# Equibiaxial stress in a sapphire disc under ring-on-ring loading

## The problem

A c-plane sapphire disc rests on a circular support ring and is pressed from above by a smaller concentric ring. It fractures, and the origin lies on the lower face inside the loading ring.

| Quantity | Symbol | Value |
|---|---|---|
| Disc radius | $R$ | 15 mm |
| Disc thickness | $h$ | 1 mm |
| Support-ring radius | $a$ | 12 mm |
| Loading-ring radius | $b$ | 6 mm |
| Force at fracture | $F$ | 1000 N |

The compiled stiffnesses of corundum are $C_{11}=$ 497.4 GPa (Liu 2023), and $C_{12}=$ 162.8 GPa, $C_{13}=$ 116 GPa and $C_{33}=$ 500.9 GPa (Oses 2018). Their temperatures are not stated.

Find

1. the in-plane Poisson ratio $\nu$;
2. the stress at the fracture origin;
3. the hoop stress at the rim of the lower face;
4. the deflection of the centre relative to the support ring.

**Premises.** The disc is linearly elastic and transversely isotropic about its normal, the c axis, so $C_{14}=0$. It is thin and deflects little, normals to the mid-plane stay straight and normal, and the mid-plane does not stretch. The rings act as frictionless line loads. Weight is left out.

**Signs.** The deflection $w$ and the coordinate $z$ point downward, with $z=0$ at the mid-plane. Tension is positive. A positive bending moment puts the lower face, $z=h/2$, in tension.

## Step 1: Reduce the crystal to a plate

The thin-plate premise sets $\sigma_{zz}=0$.

**Pause and predict.** Does this leave $C_{12}/C_{11}$ as the in-plane Poisson ratio?

It does not, because the disc is free to change thickness. Zero normal stress means

$$C_{13}(\varepsilon_r+\varepsilon_\theta)+C_{33}\varepsilon_z=0 .$$

Eliminating $\varepsilon_z$ from the in-plane stresses gives

$$\sigma_r=Q_{11}\varepsilon_r+Q_{12}\varepsilon_\theta,\qquad
\sigma_\theta=Q_{12}\varepsilon_r+Q_{11}\varepsilon_\theta,$$

$$Q_{11}=C_{11}-\frac{C_{13}^2}{C_{33}},\qquad
Q_{12}=C_{12}-\frac{C_{13}^2}{C_{33}} .$$

If the disc is pulled along $r$ with $\sigma_\theta=0$, then $\varepsilon_\theta=-(Q_{12}/Q_{11})\varepsilon_r$. Hence $\nu=Q_{12}/Q_{11}$.

With the data, $Q_{11}=$ 471 GPa and $Q_{12}=$ 136 GPa, so

$$\nu=0.289.$$

This answers part 1. In its own plane the disc now behaves as an isotropic plate.

## Step 2: Connect bending to moments

Let $\varphi=-dw/dr$ be the slope, positive where the disc rises outward. The radial displacement at height $z$ is $z\varphi$, which gives

$$\varepsilon_r=z\varphi',\qquad \varepsilon_\theta=z\frac{\varphi}{r}.$$

The moments per unit length are $M_r=\int\sigma_r z\,dz$ and $M_\theta=\int\sigma_\theta z\,dz$, taken from $-h/2$ to $h/2$. Since $\int z^2dz=h^3/12$,

$$M_r=D\left(\varphi'+\nu\frac{\varphi}{r}\right),\qquad
M_\theta=D\left(\frac{\varphi}{r}+\nu\varphi'\right),\qquad
D=\frac{Q_{11}h^3}{12}.$$

Here $D=$ 39.2 N m. Stress is proportional to $z$, so on the lower face each stress equals $6/h^2$ times its moment.

## Step 3: Find where the curvature changes

Cut the disc at radius $r$. Let $V$ be the upward force per unit length that the outer part exerts on the inner part.

**Pause and predict.** In which of the three zones, inside $b$, between the rings, and outside $a$, does $V$ differ from zero?

Inside $b$ the cut encloses no load. Between the rings it encloses the downward force $F$, so $V=F/(2\pi r)$. Outside $a$ it encloses both $F$ and the equal upward reaction, so $V=0$ again.

Moment balance on a small sector of the disc reads

$$\frac{d(rM_r)}{dr}-M_\theta=-rV .$$

Insert the moments. The terms with $\nu$ cancel, and what remains is

$$\frac{dK}{dr}=-\frac{V}{D},\qquad
K=\varphi'+\frac{\varphi}{r}=\frac1r\frac{d(r\varphi)}{dr}.$$

$K$ is the sum of the two principal curvatures. It is continuous at each ring: the slope has no kink, and a line force applies no moment, so $M_r$ and with it $\varphi'$ have no jump.

Define $\gamma=F/(2\pi D)$, which is 4.06 m⁻¹ here. Then

- for $r<b$: $K=K_0$, a constant;
- for $b<r<a$: $K=K_0-\gamma\ln(r/b)$;
- for $r>a$: $K=K_R=K_0-\gamma\ln(a/b)$.

One unknown remains, and the free rim will fix it.

## Step 4: Use the free rim

The slope vanishes at the centre by symmetry, so $r\varphi=\int_0^r Ks\,ds$. Integration by parts turns this into

$$\frac{\varphi}{r}=\frac K2+\frac{\gamma}{4}\,g(r),$$

where

- $g=0$ for $r<b$;
- $g=1-b^2/r^2$ for $b<r<a$;
- $g=(a^2-b^2)/r^2$ for $r>a$.

Because $\varphi'=K-\varphi/r$, the moments become

$$M_r=D\left[\frac{1+\nu}{2}K-\frac{1-\nu}{4}\gamma g\right],\qquad
M_\theta=D\left[\frac{1+\nu}{2}K+\frac{1-\nu}{4}\gamma g\right].$$

**Pause and predict.** Which moment must vanish at $r=R$?

No external moment acts on the free rim, so $M_r(R)=0$. The hoop moment $M_\theta$ acts on radial cuts, and the rim condition does not remove it. From $M_r(R)=0$,

$$K_R=\gamma\,\frac{1-\nu}{1+\nu}\,\frac{a^2-b^2}{2R^2}.$$

## Step 5: Obtain the stress at the origin

Inside the loading ring $g=0$ and $K=K_0$.

**Pause and predict.** How do $M_r$ and $M_\theta$ compare there, and how do they vary with $r$?

They are equal and constant, so the stress on the lower face is equibiaxial and uniform. With $K_0=K_R+\gamma\ln(a/b)$,

$$M_r=M_\theta=\frac{1+\nu}{2}DK_0
=\frac{F}{4\pi}\left[(1+\nu)\ln\frac ab+(1-\nu)\frac{a^2-b^2}{2R^2}\right].$$

Multiplication by $6/h^2$ gives the result:

$$\boxed{\sigma=\frac{3F}{2\pi h^2}\left[(1+\nu)\ln\frac ab+(1-\nu)\frac{a^2-b^2}{2R^2}\right]}$$

Now insert the data. The prefactor carries the unit, with 1 N/mm² = 1 MPa:

$$\frac{3F}{2\pi h^2}=\frac{3\times 1000\ \mathrm{N}}{2\pi\,(1\ \mathrm{mm})^2}=477\ \mathrm{MPa}.$$

The two terms in the bracket are pure numbers:

$$(1+\nu)\ln\frac ab=0.893,\qquad
(1-\nu)\frac{a^2-b^2}{2R^2}=0.171.$$

Therefore

$$\sigma=477\ \mathrm{MPa}\times(0.893+0.171)=508\ \mathrm{MPa}.$$

This answers part 2. It is the stress at the fracture origin when the disc breaks.

## Step 6: Compare the rim

**Pause and predict.** The radial stress is zero at the rim. Is the hoop stress zero as well?

Setting $M_r(R)=0$ makes the two terms in the expression for $M_r$ equal. In $M_\theta$ they add, so $M_\theta(R)=(1+\nu)DK_R$ and

$$\sigma_\theta(R)=\frac{3F}{2\pi h^2}\,(1-\nu)\frac{a^2-b^2}{R^2}
=163\ \mathrm{MPa}.$$

This answers part 3. The rim carries 0.321 of the stress inside the loading ring.

Does a larger tension hide somewhere between? In the zone between the rings,

$$\frac{dM_\theta}{dr}=-\frac{D\gamma}{2r}\left[(1+\nu)-(1-\nu)\frac{b^2}{r^2}\right].$$

Since $b^2/r^2<1$ and $0<\nu<1$, the bracket is positive and $M_\theta$ falls outward. Beyond $a$, $K$ is constant and $g$ falls, so $M_\theta$ keeps falling. Also $M_r\le M_\theta$ everywhere, because $g\ge0$. The largest tension on the lower face is therefore the uniform stress inside the loading ring.

The hoop and radial stresses share one plateau out to the loading ring and separate beyond it: the hoop stress stays tensile to the rim, while the radial stress turns compressive before the support ring and returns to zero at the rim. Both are plotted for the lower face against $r/R$, with $F=$ 1000 N, $h=$ 1 mm, $R=$ 15 mm, $a=$ 12 mm and $b=$ 6 mm.

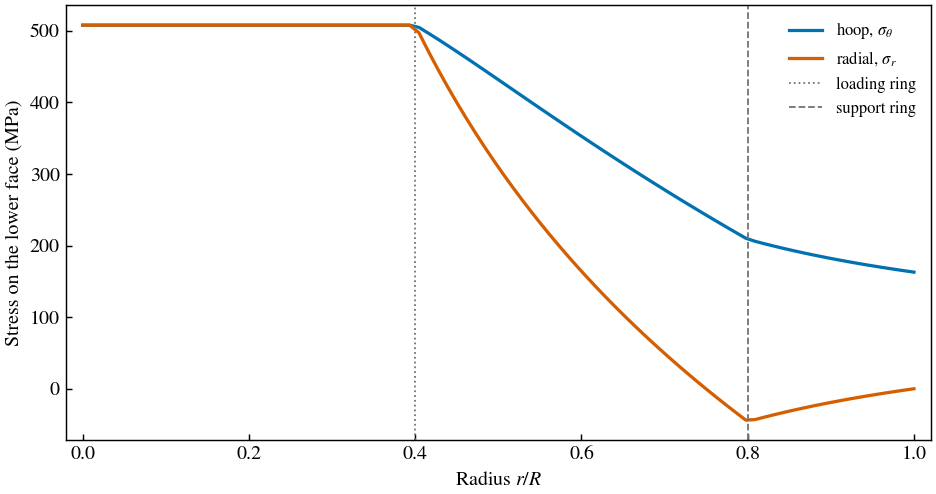

## Step 7: Calculate the deflection

The centre lies below the support circle by

$$w_0=\int_0^a\varphi\,dr .$$

Use $\varphi=Kr/2+\gamma rg/4$. Integration by parts gives the first contribution,

$$\int_0^a\frac{Kr}{2}\,dr=\frac{K_Ra^2}{4}+\frac{\gamma(a^2-b^2)}{8}.$$

The second is

$$\frac{\gamma}{4}\int_b^a\left(r-\frac{b^2}{r}\right)dr
=\frac{\gamma}{4}\left[\frac{a^2-b^2}{2}-b^2\ln\frac ab\right].$$

Their sum is

$$w_0=\frac{K_Ra^2}{4}+\frac{\gamma}{4}\left[a^2-b^2-b^2\ln\frac ab\right].$$

With $K_R=$ 0.537 m⁻¹ and $\gamma=$ 4.06 m⁻¹, and the radii in metres, this yields

$$w_0=104\ \mathrm{\mu m}.$$

This answers part 4. The deflection is 0.104 of the thickness, which is the ratio that the small-deflection premise requires to be small.

## Answers

| Part | Quantity | Result |
|---|---|---|
| 1 | In-plane Poisson ratio | 0.289 |
| 2 | Equibiaxial stress at the origin | 508 MPa |
| 3 | Hoop stress at the rim | 163 MPa |
| 4 | Centre deflection | 104 µm |

## One last prediction

Keep the rings, thickness and force, but trim the disc until its rim approaches the support ring. Will the stress inside the loading ring rise or fall?

The logarithmic term does not contain $R$. The second term grows as $1/R^2$, so the stress rises. In the limit $R\to a$ it becomes

$$\sigma=\frac{3F}{2\pi h^2}\left[(1+\nu)\ln\frac ab+\frac{1-\nu}{2}\left(1-\frac{b^2}{a^2}\right)\right]
=554\ \mathrm{MPa}.$$

The overhanging material resists the rotation of the disc at the support ring, and removing it leaves more bending to the centre.